\textbf{Student:} Take a BaTiO$_3$ film of thickness $d=$ 100 nm, divided into antiparallel stripes of width $w=$ 10 nm. The walls are free to move. How can such a film have a negative permittivity?

\textbf{Lecturer:} We first fix what the permittivity means. Let $z$ point up through the film and $x$ run across the stripes. The spontaneous polarization is $+P$ in up stripes and $-P$ in down stripes. Each stripe also responds linearly, with relative permittivity $\varepsilon_c$ along $z$ and $\varepsilon_a$ along $x$. Above and below lie slabs of permittivity 1, much thicker than $w$, and the electrodes sit beyond them.

\textbf{Student:} Which field enters the definition? The field inside the film varies from place to place.

\textbf{Lecturer:} The average one. Let $E_0$ be the mean of $E_z$ over the film, so that the voltage across the film, bottom minus top, is $E_0d$. Let $D$ be the mean displacement along $z$, which equals the free charge per area on the lower electrode. For small signals we define
\begin{equation}
\varepsilon_{\rm eff}=\frac{D}{\varepsilon_0E_0}.
\end{equation}
The walls move so that up stripes have width $w(1+m)$ and down stripes $w(1-m)$. The period stays $2w$ and the mean spontaneous polarization is $mP$. Hence
\begin{equation}
D=\varepsilon_0\varepsilon_cE_0+mP. \label{D}
\end{equation}
What remains is to find $m$ for a given $E_0$. The claim is
\begin{equation}
\varepsilon_{\rm eff}=\varepsilon_c-\frac{\pi\,(1+\sqrt{\varepsilon_a\varepsilon_c})\,d}{4w\ln2}. \label{result}
\end{equation}

\textbf{Student:} The minus sign says that the up stripes grow when the mean field points down. I want to see that derived twice, by methods that don't share their central step.

\subsection*{First route: energy of the stray field}

\textbf{Lecturer:} We begin with energy. The polarization ends at the top surface and leaves a bound charge density $\sigma(x)=\pm P$ there. The bottom surface carries the opposite charge. With $x=0$ at the centre of an up stripe, the Fourier series is
\begin{equation}
\sigma=mP+\sum_{n=1}^{\infty}a_n\cos\frac{n\pi x}{w},\qquad
a_n=\frac{4P}{n\pi}\sin\frac{n\pi(1+m)}{2}. \label{four}
\end{equation}
The mean term is already counted in equation~(\ref{D}). The other terms make the stray field.

\textbf{Student:} How does one harmonic spread into two different media?

\textbf{Lecturer:} Put $z=0$ at the top surface for a moment, and let $k=n\pi/w$. Outside, the potential $\Phi\cos(kx)\,e^{-kz}$ solves Laplace's equation. Inside, the equation is $\varepsilon_a\partial_x^2\phi+\varepsilon_c\partial_z^2\phi=0$, and the solution that decays downwards is $\Phi\cos(kx)\,e^{k\rho z}$ with $\rho=\sqrt{\varepsilon_a/\varepsilon_c}$. Both agree at $z=0$. The jump of the normal displacement equals the bound charge of the spontaneous polarization:
\begin{equation}
a_n=\varepsilon_0k\,(1+g)\,\Phi,\qquad g=\sqrt{\varepsilon_a\varepsilon_c}. \label{mode}
\end{equation}
The 1 comes from the outer slab, and $g=\varepsilon_c\rho$ comes from the film.

\textbf{Student:} You let the field decay into the film as if there were no other surface. Where is that justified?

\textbf{Lecturer:} Keep both surfaces and see. Their charges are opposite, so the inner potential is odd about the midplane and varies as a hyperbolic sine. This replaces $g$ in equation~(\ref{mode}) by $g\coth(k\rho d/2)$. The fractional change of $\Phi$ is then smaller than $\coth(k\rho d/2)-1=2/(e^{k\rho d}-1)$. The condition for separate surfaces is therefore $\pi\rho d/w\gg1$. For $\rho$ of order one this is the statement $w\ll d$.

\textbf{Student:} Fine. Now the energy.

\textbf{Lecturer:} A harmonic stores the average of $\frac12\sigma\phi$, which is $a_n\Phi/4$ per unit area. We add all harmonics and count two surfaces:
\begin{equation}
U(m)=\frac{8P^2w}{\pi^3\varepsilon_0(1+g)}\sum_{n=1}^{\infty}\frac{1}{n^3}\sin^2\frac{n\pi(1+m)}{2}. \label{U}
\end{equation}
Write $\sin^2[n\pi(1+m)/2]=\frac12[1-(-1)^n\cos n\pi m]$ and differentiate twice. Each term becomes $\frac{\pi^2}{2}(-1)^n\cos(n\pi m)/n$.

\textbf{Student:} That series falls off as $1/n$. May you differentiate term by term?

\textbf{Lecturer:} Yes, for $|m|\le m_0<1$. The partial sums of $(-1)^n\cos n\pi m$ are bounded there, so Dirichlet's test gives uniform convergence. The sum is the Fourier series
\begin{equation}
\sum_{n=1}^{\infty}\frac{(-1)^n\cos n\pi m}{n}=-\ln\!\left(2\cos\frac{\pi m}{2}\right),
\end{equation}
and the curvature follows:
\begin{equation}
U''(m)=-\frac{4P^2w}{\pi\varepsilon_0(1+g)}\ln\!\left(2\cos\frac{\pi m}{2}\right). \label{curv}
\end{equation}
At $m=0$ the logarithm is $\ln2$. It pays to define a length
\begin{equation}
\ell=\frac{4w\ln2}{\pi(1+g)},\qquad U''(0)=-\frac{P^2\ell}{\varepsilon_0}. \label{ell}
\end{equation}

\textbf{Student:} A negative curvature means that equal stripes sit at a maximum of $U$. Why don't the walls run away?

\textbf{Lecturer:} Because $U$ is one part of the energy. The uniform field stores $\frac12\varepsilon_0\varepsilon_cE_0^2$ per volume, with $E_0=(D-mP)/(\varepsilon_0\varepsilon_c)$. Its cross terms with the harmonics average to zero over $x$. The walls are straight and their number is fixed, so their own energy doesn't change. Hold the electrode charge, and thus $D$, fixed. Then the energy of the outer slabs' uniform field is constant too. Up to constants and for small $m$,
\begin{equation}
G(m)=\frac{d\,(D-mP)^2}{2\varepsilon_0\varepsilon_c}-\frac{P^2\ell\,m^2}{2\varepsilon_0}. \label{G}
\end{equation}
Setting $G'(m)=0$ gives $PdE_0=-P^2\ell m/\varepsilon_0$, or
\begin{equation}
mP=-\frac{\varepsilon_0d}{\ell}E_0. \label{response}
\end{equation}
Insert this in equation~(\ref{D}):
\begin{equation}
D=\varepsilon_0\left(\varepsilon_c-\frac{d}{\ell}\right)E_0.
\end{equation}
With $\ell$ from equation~(\ref{ell}), this is equation~(\ref{result}).

\textbf{Student:} You found a stationary point. Is it a minimum?

\textbf{Lecturer:} Differentiate once more:
\begin{equation}
G''=\frac{P^2}{\varepsilon_0}\left(\frac{d}{\varepsilon_c}-\ell\right)=-\frac{P^2\ell}{\varepsilon_0\varepsilon_c}\,\varepsilon_{\rm eff}. \label{stable}
\end{equation}
At fixed charge, equal stripes are stable against this wall motion precisely when $\varepsilon_{\rm eff}<0$. That requires $d/\ell>\varepsilon_c$, so the wall term must exceed the response within the stripes. The sign that troubled you is the condition for a stable starting point.

\subsection*{Second route: the force on one wall}

\textbf{Student:} I distrust a global energy whose curvature comes from a slowly converging sum. Can you stand at one wall and ask what pushes it?

\textbf{Lecturer:} That is the second route, and it uses neither $U$ nor $G$. Let a wall advance by $\delta x$ into a down stripe. In the swept volume the polarization changes from $-P$ to $+P$, and the field does work $2PE_z\,\delta x$ per wall area. The field component $E_z$ is tangential to the wall and continuous across it. The linear permittivity is the same on both sides and adds no force. A straight, rigid wall without pinning is in balance when the total force vanishes:
\begin{equation}
2P\int_{\rm film}E_z\,dz=2P\,(\phi_{\rm bottom}-\phi_{\rm top})_{\rm wall}=0. \label{force}
\end{equation}

\textbf{Student:} So the voltage across the film is zero along each wall?

\textbf{Lecturer:} Yes, along the wall. The mean voltage $E_0d$ can still differ from zero, since the surface potential varies with $x$. We need that variation at the wall.

\textbf{Student:} Without Fourier series, please.

\textbf{Lecturer:} Then we build it from line charges. A line of charge $\lambda$ per length lies on the top surface at $x=0$. Outside, take $\phi=-C\ln\sqrt{x^2+z^2}$. Inside, take $\phi=-C\ln\sqrt{x^2+\rho^2z^2}$. Both solve their field equations and agree on the surface. The flux that leaves upwards is $\pi\varepsilon_0C$. Through a plane inside the film, the downward flux is
\begin{equation}
\varepsilon_0\varepsilon_c\rho\,C\int_{-\infty}^{\infty}\frac{\rho|z|\,dx}{x^2+\rho^2z^2}=\pi\varepsilon_0g\,C.
\end{equation}
Gauss's law gives $\lambda=\pi\varepsilon_0(1+g)C$.

\textbf{Student:} The pattern repeats every $2w$. A sum of logarithms over all copies diverges.

\textbf{Lecturer:} Its derivative, summed symmetrically, does not. We have
\begin{equation}
-C\sum_{j=-\infty}^{\infty}\frac{1}{x-2wj}=-\frac{\pi C}{2w}\cot\frac{\pi x}{2w},
\end{equation}
and integration gives the surface potential of the array,
\begin{equation}
\phi(x)=-\frac{\lambda}{\pi\varepsilon_0(1+g)}\ln\left|2\sin\frac{\pi x}{2w}\right|. \label{kernel}
\end{equation}
The constant is chosen so that the average over a period is zero, because $\int_0^{2w}\ln|2\sin(\pi x/2w)|\,dx=0$. The average potential drop is the separate term $E_0d$.

\textbf{Student:} Now place the charge of the stripes.

\textbf{Lecturer:} Shift the origin to the left edge of an up stripe, which then fills $0<x<w(1+m)$. Write $\sigma$ as $-P$ everywhere plus $2P$ on the up stripe. The constant part contributes nothing to the varying potential, since the logarithm averages to zero. With $x=ws$, the potential at the top end of the wall is
\begin{equation}
\phi_{\rm s}=-\frac{2Pw}{\pi\varepsilon_0(1+g)}\int_0^{1+m}\ln\!\left(2\sin\frac{\pi s}{2}\right)ds. \label{wall}
\end{equation}
The integrand is symmetric about $s=1$ and integrates to zero from 0 to 2. Its integral from 0 to 1 is therefore zero. Put $s=1+t$ in what remains:
\begin{equation}
\phi_{\rm s}=-\frac{2Pw}{\pi\varepsilon_0(1+g)}\int_0^{m}\ln\!\left(2\cos\frac{\pi t}{2}\right)dt. \label{wall2}
\end{equation}
For small $m$ the integral is $m\ln2$, and $\phi_{\rm s}=-P\ell m/(2\varepsilon_0)$.

\textbf{Student:} Widening an up stripe adds positive charge at the top. Why does the potential at the wall go down?

\textbf{Lecturer:} The wall moves as well. Equation~(\ref{wall}) gives the potential at the edge, wherever the edge is. Seen from one edge, a small widening adds positive charge at the other edge, about $w$ away. At that distance equation~(\ref{kernel}) puts the potential of a positive line array below the surface average.

\textbf{Student:} And the bottom?

\textbf{Lecturer:} Its charge is opposite, so its varying potential at the wall is $-\phi_{\rm s}$. Equation~(\ref{force}) becomes
\begin{equation}
E_0d-2\phi_{\rm s}=E_0d+\frac{P\ell m}{\varepsilon_0}=0.
\end{equation}
Solve for $mP$ and use equation~(\ref{D}):
\begin{equation}
mP=-\frac{\varepsilon_0d}{\ell}E_0,\qquad
\varepsilon_{\rm eff}=\varepsilon_c-\frac{d}{\ell}
=\varepsilon_c-\frac{\pi(1+\sqrt{\varepsilon_a\varepsilon_c})d}{4w\ln2}.
\end{equation}
The second route ends at equation~(\ref{result}).

\subsection*{Numbers for the film}

\textbf{Student:} Put in the film we started with.

\textbf{Lecturer:} We make a model of it, with assumed permittivities $\varepsilon_a=$ 400 and $\varepsilon_c=$ 100. Then $g=$ 200 and $\ell=$ 0.0439 nm. The wall term $d/\ell$ is 2280, and the model gives $\varepsilon_{\rm eff}=$ −2180.

\textbf{Student:} And the coupling between the surfaces that you dropped?

\textbf{Lecturer:} For the first harmonic, $k\rho d=$ 62.8. The base-ten logarithm of the bound $2/(e^{k\rho d}-1)$ is −27.0. Higher harmonics have larger $k$ and a smaller bound.

\textbf{Student:} How far do the walls travel for a given voltage?

\textbf{Lecturer:} Let each wall move by one lattice constant, $a=$ 3.994 \AA{} for tetragonal BaTiO$_3$ (compiled value, Wikipedia). An up stripe gains $2a$, so $m=2a/w=$ 0.0799. With an assumed polarization $P=$ 0.2 C/m$^2$, the film voltage is
\begin{equation}
E_0d=-\frac{P\ell m}{\varepsilon_0},
\end{equation}
which is −79.2 mV. The charge on the lower electrode is 0.0153 C/m$^2$. Positive charge goes with a negative film voltage.

\textbf{Student:} Is $m$ small enough for the linear formula?

\textbf{Lecturer:} Equation~(\ref{wall2}) holds for finite $m$, so we can compare. With the full integral, the voltage is −78.9 mV. The linear formula overstates its magnitude by 0.38 percent.

The film voltage $E_0d$ is plotted here against $m$, from the full integral and from the linear formula, with $w=$ 10 nm, $P=$ 0.2 C/m$^2$, $\varepsilon_a=$ 400 and $\varepsilon_c=$ 100 held fixed. The two curves nearly coincide at the marked displacement of one lattice constant and separate as $m$ grows. The full voltage is most negative at $m=2/3$, where the logarithm in equation~(\ref{wall2}) vanishes, and then turns back towards zero, while the linear one keeps falling.

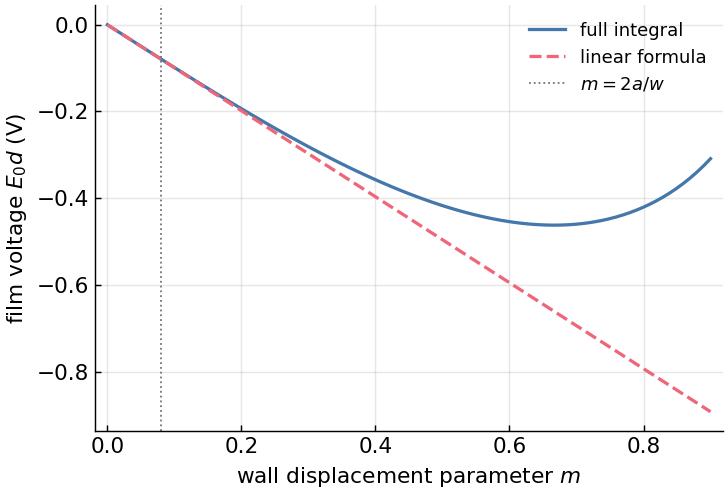

\subsection*{Three objections}

\textbf{Student:} You held the charge fixed. I would connect a battery. Does the film survive that?

\textbf{Lecturer:} Let the two outer slabs have total thickness $t$. Eliminating $m$ from equation~(\ref{G}) leaves the film energy $dD^2/(2\varepsilon_0\varepsilon_{\rm eff})$. The slabs add $tD^2/(2\varepsilon_0)$, and the battery at voltage $V$ adds $-VD$. The total has a minimum in $D$ if
\begin{equation}
t+\frac{d}{\varepsilon_{\rm eff}}>0.
\end{equation}
In the model, $t$ must exceed 0.0459 nm. This is less than $w$, and the slabs were taken much thicker than $w$. The stack is stable against the collective wall motion at fixed voltage as well.

\textbf{Student:} Second objection. You also held the period fixed. What if the stripes choose a new $w$ when the field is applied?

\textbf{Lecturer:} Suppose that the period can relax and starts at a nondegenerate minimum of the energy. Exchanging up and down turns $m$ into $-m$ and leaves the zero-field energy unchanged. That energy is even in $m$ for each $w$. The term that couples $m$ to $D$ doesn't contain $w$. The best $w$ therefore shifts in proportion to $m^2$, and the linear response keeps its value.

\textbf{Student:} Third objection. Suppose defects hold the walls. Does a little pinning make the result less negative?

\textbf{Lecturer:} Model the pinning by an added energy $\frac12\kappa m^2$ per film area. The balance becomes $PdE_0=(\kappa-P^2\ell/\varepsilon_0)m$, and
\begin{equation}
\varepsilon_{\rm eff}=\varepsilon_c+\frac{P^2d}{\varepsilon_0\kappa-P^2\ell}. \label{pin}
\end{equation}
For $\kappa=0$ we recover equation~(\ref{result}). As $\kappa$ rises towards $P^2\ell/\varepsilon_0$, the denominator approaches zero from below and $\varepsilon_{\rm eff}$ becomes more negative. Beyond that value it is positive. In the model the change of sign lies at $\kappa=$ 0.198 J/m$^2$. For $\kappa\to\infty$ the walls stand still and $\varepsilon_{\rm eff}\to\varepsilon_c$.

\textbf{Student:} So weak pinning enlarges the magnitude, since it cancels part of the negative curvature.

\textbf{Lecturer:} Yes. The mean field needed for a given $m$ shrinks, while $mP$ stays the same.

\subsection*{What each route assumes}

\textbf{Student:} Which premises do the two routes share?

\textbf{Lecturer:} They share the model:
\begin{itemize}
\item The stripes are antiparallel, equally wide at zero field, and separated by thin, straight, rigid walls without pinning.
\item The magnitude $P$ is fixed, and both kinds of stripe have the same linear permittivities $\varepsilon_a$ and $\varepsilon_c$.
\item The surfaces are separate, $\pi\rho d/w\gg1$, and the outer slabs are much thicker than $w$ and have permittivity 1.
\item No free charge screens the film surfaces, the walls follow the signal without lag, and $|m|\ll1$.
\end{itemize}

\textbf{Student:} And what does the energy route need in addition?

\textbf{Lecturer:} It needs an energy that depends on the wall positions alone once $D$ is given, so that equilibrium is a stationary point. It also needs the uniform field and the harmonics to be orthogonal over a period. In return, its second derivative decides stability, as in equation~(\ref{stable}).

\textbf{Student:} And the force route?

\textbf{Lecturer:} It needs the local force $2PE_z$, which rests on equal permittivities on both sides of the wall. It needs rigidity, so that the integrated force suffices and the force at each height may differ from zero. It also needs superposition of the line-charge potentials. It doesn't need the total energy of the film, but a vanishing force alone doesn't tell a minimum from a maximum.